# Solution key: random in-line position error of a four-point probe

## Question (10 marks)

A microprobe with four equally spaced tips, pitch $s$ = 1.5 µm, stands on a magnetic tunnel stack, which consists of two metal electrodes separated by a barrier. In the model used here no current crosses the barrier, so the probed sheet is the upper electrode. That electrode is taken as infinite, uniform and isotropic, and so thin that the current density does not vary over its thickness. The tips are point contacts numbered 1 to 4 along a line. The current $I$ enters at tip 1 and leaves at tip 4, and $V$ is the potential at tip 2 minus that at tip 3.

Each tip has an in-line position error $\delta_i$. The four errors are independent, with zero mean and standard deviation $u$. There are no errors across the line. The instrument converts every reading as if the spacing were perfect.

(a) Find the relative standard error of the reported sheet resistance to first order in $u/s$. (8 marks)

(b) Evaluate it for an assumed $u$ = 10 nm and a reading $V/I$ = 5 Ω. (2 marks)

**Answer:**

$$\frac{\sigma(R_s)}{R_s}=\frac{\sqrt5}{2\ln 2}\,\frac{u}{s}$$

The coefficient of $u/s$ is 1.61, and the relative standard error in (b) is 1.08%.

## Wrong attempt: do not award full marks

The following answer is **wrong**. Its lines are numbered so that the fault can be located.

> **W1.** With $r_{ij}=x_j-x_i$ for $j>i$, the voltage is $V=\dfrac{I R_s}{2\pi}\,f$, where $f=\ln\dfrac{r_{13}\,r_{24}}{r_{12}\,r_{34}}$. For equal spacing $f=\ln 4=2\ln 2$.
>
> **W2.** For tip 1, at equal spacing,
> $$\frac{\partial f}{\partial x_1}=-\frac{1}{2s}+\frac1s=\frac{1}{2s}.$$
>
> **W3.** The four tips have the same position error $u$, so they count equally: $\left|\partial f/\partial x_i\right|=\dfrac{1}{2s}$ for every $i$.
>
> **W4.** Independent errors add in squares:
> $$\sigma^2(f)=4\left(\frac{1}{2s}\right)^2u^2=\frac{u^2}{s^2}.$$
>
> **W5.** Dividing by $f=2\ln 2$ gives
> $$\frac{\sigma(R_s)}{R_s}=\frac{u}{2s\ln 2},$$
> a coefficient of 0.721 and, for the stated probe, a relative standard error of 0.481%.

## The symptom

The sensitivities claimed in W3 contradict the scale invariance of W1. The function $f$ depends on ratios of distances, so stretching the whole probe by a factor $1+\eta$ leaves $f$, and therefore $V$, unchanged.

Write $c_i=\partial f/\partial x_i$ at equal spacing and put the origin at the centre of the probe. The tips then stand at $-\tfrac32 s,\,-\tfrac12 s,\,\tfrac12 s,\,\tfrac32 s$. The stretch shifts each tip by $\eta x_i$, so to first order

$$\delta f=\eta\sum_i x_i c_i=0 .$$

Reflection in the centre exchanges tip 1 with tip 4 and tip 2 with tip 3. It swaps $r_{12}$ with $r_{34}$ and $r_{13}$ with $r_{24}$, so it also leaves $f$ unchanged. Since it reverses the direction of every displacement, $c_4=-c_1$ and $c_3=-c_2$. The sum becomes

$$\sum_i x_i c_i=-s\,(3c_1+c_2)=0\quad\Longrightarrow\quad c_2=-3c_1 .$$

An inner tip therefore has three times the sensitivity of an outer tip, with the opposite sign on the same side of the probe. Equal non-zero magnitudes cannot satisfy this condition.

The contradiction can be expressed as a false voltage change. With $c_1=1/(2s)$ from W2 and the magnitude $1/(2s)$ from W3 for tip 2, there are two possible signs:

- If $c_2=-1/(2s)$, the stretch gives $\delta f=-\eta$.
- If $c_2=+1/(2s)$, the stretch gives $\delta f=-2\eta$.

Either choice predicts a voltage change where W1 requires none.

## The faulty line

The fault is in **W3**. Equal standard deviations of position do not imply equal derivatives of the voltage. The line transfers the derivative of an outer tip to the inner tips without calculating theirs.

W1 and W2 are correct. W4 and W5 apply a correct procedure to the wrong sensitivities from W3.

## Mended derivation

**Step 1: voltage for arbitrary in-line positions (2 marks).** A current $I$ entering an infinite sheet at a point spreads evenly over circles of circumference $2\pi r$. The current per unit width is $I/(2\pi r)$, and the radial field is $E=R_s I/(2\pi r)$. Integration gives the potential

$$\varphi(r)=-\frac{I R_s}{2\pi}\ln\frac{r}{r_0},$$

where $r_0$ is an arbitrary reference distance. The sink at tip 4 contributes the same expression with the opposite sign. Superposition gives

$$\varphi_2=-\frac{I R_s}{2\pi}\ln\frac{r_{12}}{r_{24}},\qquad
\varphi_3=-\frac{I R_s}{2\pi}\ln\frac{r_{13}}{r_{34}},$$

and the difference is

$$V=\varphi_2-\varphi_3=\frac{I R_s}{2\pi}\,f,\qquad f=\ln\frac{r_{13}\,r_{24}}{r_{12}\,r_{34}} .$$

**Step 2: reported sheet resistance (1 mark).** At equal spacing $r_{12}=r_{34}=s$ and $r_{13}=r_{24}=2s$, hence $f=2\ln 2$. The instrument therefore reports

$$R_{\text{rep}}=\frac{\pi}{\ln 2}\,\frac{V}{I}=R_s\,\frac{f}{2\ln 2}.$$

The relative error is $(R_{\text{rep}}-R_s)/R_s=\delta f/(2\ln 2)$, where $\delta f=f-2\ln2$.

**Step 3: a separate derivative for each tip (3 marks).** Each coordinate occurs in two of the four distances. At equal spacing,

$$\begin{aligned}
c_1&=-\frac{1}{r_{13}}+\frac{1}{r_{12}}=-\frac1{2s}+\frac1s=+\frac{1}{2s},\\
c_2&=-\frac{1}{r_{24}}-\frac{1}{r_{12}}=-\frac1{2s}-\frac1s=-\frac{3}{2s},\\
c_3&=+\frac{1}{r_{13}}+\frac{1}{r_{34}}=+\frac1{2s}+\frac1s=+\frac{3}{2s},\\
c_4&=+\frac{1}{r_{24}}-\frac{1}{r_{34}}=+\frac1{2s}-\frac1s=-\frac{1}{2s}.
\end{aligned}$$

For an outer tip the two terms partly cancel; for an inner tip they add. The values satisfy $c_2=-3c_1$, as the stretch condition demands. To first order,

$$\frac{R_{\text{rep}}-R_s}{R_s}=\frac{\delta_1-3\delta_2+3\delta_3-\delta_4}{4s\ln 2}.$$

**Step 4: adding the variances (2 marks).** The errors are independent, so their covariances vanish:

$$\sigma^2(f)=u^2\sum_i c_i^2=\frac{u^2}{4s^2}\,(1+9+9+1)=\frac{5u^2}{s^2}.$$

Division of $\sigma(f)=\sqrt5\,u/s$ by $2\ln 2$ gives

$$\boxed{\frac{\sigma(R_s)}{R_s}=\frac{\sqrt5}{2\ln 2}\,\frac{u}{s}}$$

The contributions for the stated probe are as follows.

| Tip | $s\,c_i$ | Standard error from this tip alone | Share of variance |
|---|---:|---:|---:|
| 1 | $+1/2$ | 0.240% | $1/20$ |
| 2 | $-3/2$ | 0.721% | $9/20$ |
| 3 | $+3/2$ | 0.721% | $9/20$ |
| 4 | $-1/2$ | 0.240% | $1/20$ |

The two inner tips together supply nine tenths of the variance.

**Step 5: numerical answer (2 marks).** With $u$ = 10 nm and $s$ = 1.5 µm, the relative standard error is 1.08%. The reading gives $R_{\text{rep}}$ = 22.7 Ω, with a standard uncertainty of 0.244 Ω from tip position.

### Check without linearisation

Shift one tip at a time by $+u$ and keep the logarithms:

$$f_{(1)}=\ln\frac{(2s-u)\,2s}{(s-u)\,s},\qquad
f_{(2)}=\ln\frac{2s\,(2s-u)}{(s+u)\,s}.$$

Shifting tip 1 changes the reported sheet resistance by 0.242%. Shifting tip 2 by the same distance changes it by −0.720%. The opposite signs and unequal magnitudes confirm the distinction between outer and inner tips.

The relative change in the reported sheet resistance is plotted against the displacement of a single tip, with the other three tips at their ideal positions and $s$ = 1.5 µm. Near zero displacement the curve for tip 2 falls three times as steeply as the curve for tip 1 rises. Both follow their first-order lines there and bend away from them at larger displacements.

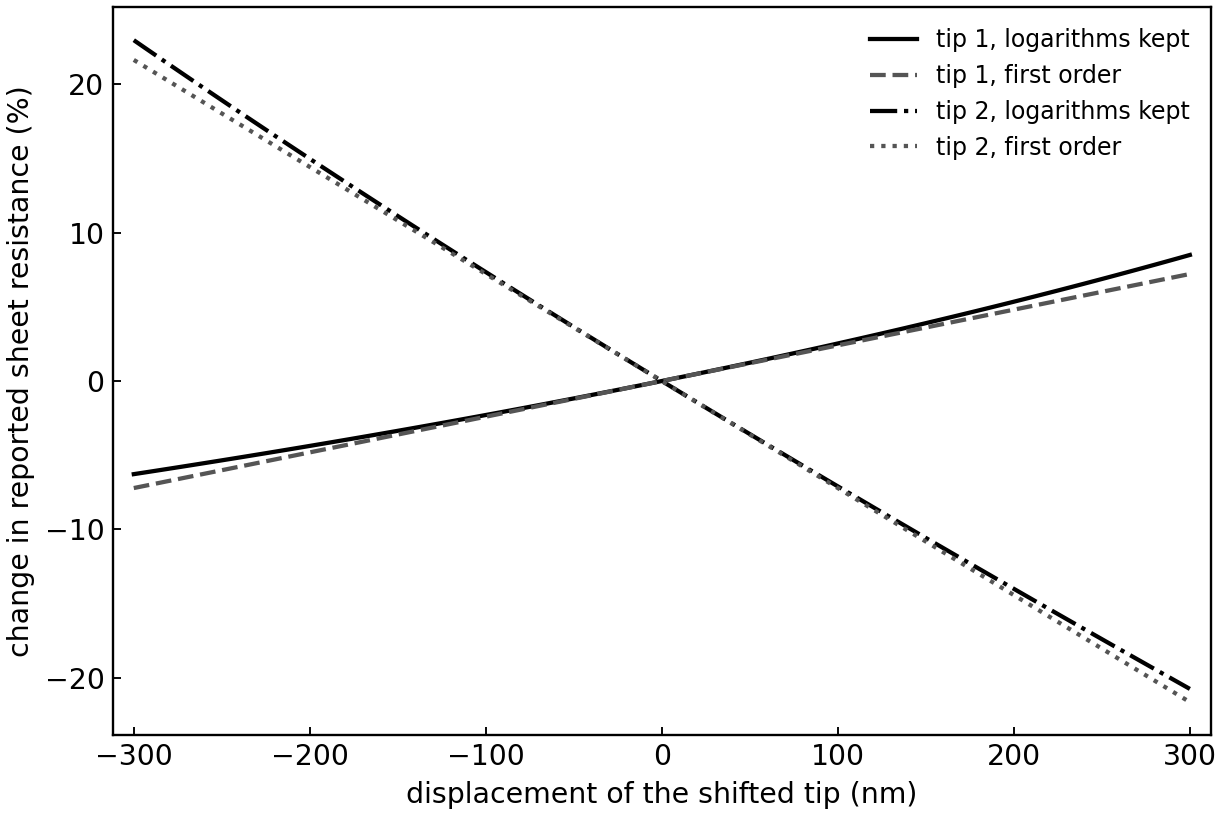

The complete variance can be checked by letting every tip be displaced by $+u$ or $-u$ with equal probability. This distribution has zero mean and standard deviation $u$, and it produces 16 equally likely arrays. The standard deviation of $f/(2\ln 2)$ over these arrays, with the logarithms kept, is 1.075%. The first-order formula gives 1.075%.

## Size of the error in this setting

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Coefficient of $u/s$ | 0.721 | 1.61 |
| Relative standard error | 0.481% | 1.08% |
| Standard uncertainty of $R_s$ | 0.109 Ω | 0.244 Ω |
| Largest $u$ for a 1% standard error | 20.8 nm | 9.30 nm |

The wrong attempt understates the standard error by a factor $\sqrt5$, or 2.24. Its value falls short of the mended result by 55.3%.

The slip also reverses a decision about the probe. For a permitted relative standard error of 1%, the wrong formula accepts the assumed position error of 10 nm, whereas the mended formula rejects it.

If the position errors are drawn afresh and independently at each landing, the mean of $n$ readings has a standard error smaller by $\sqrt n$. Setting

$$\frac{1}{\sqrt n}\,\frac{\sqrt5\,u}{2s\ln2}=\frac{u}{2s\ln2}$$

gives $n=5$. The wrong attempt thus claims for one landing the standard error that requires the mean of five.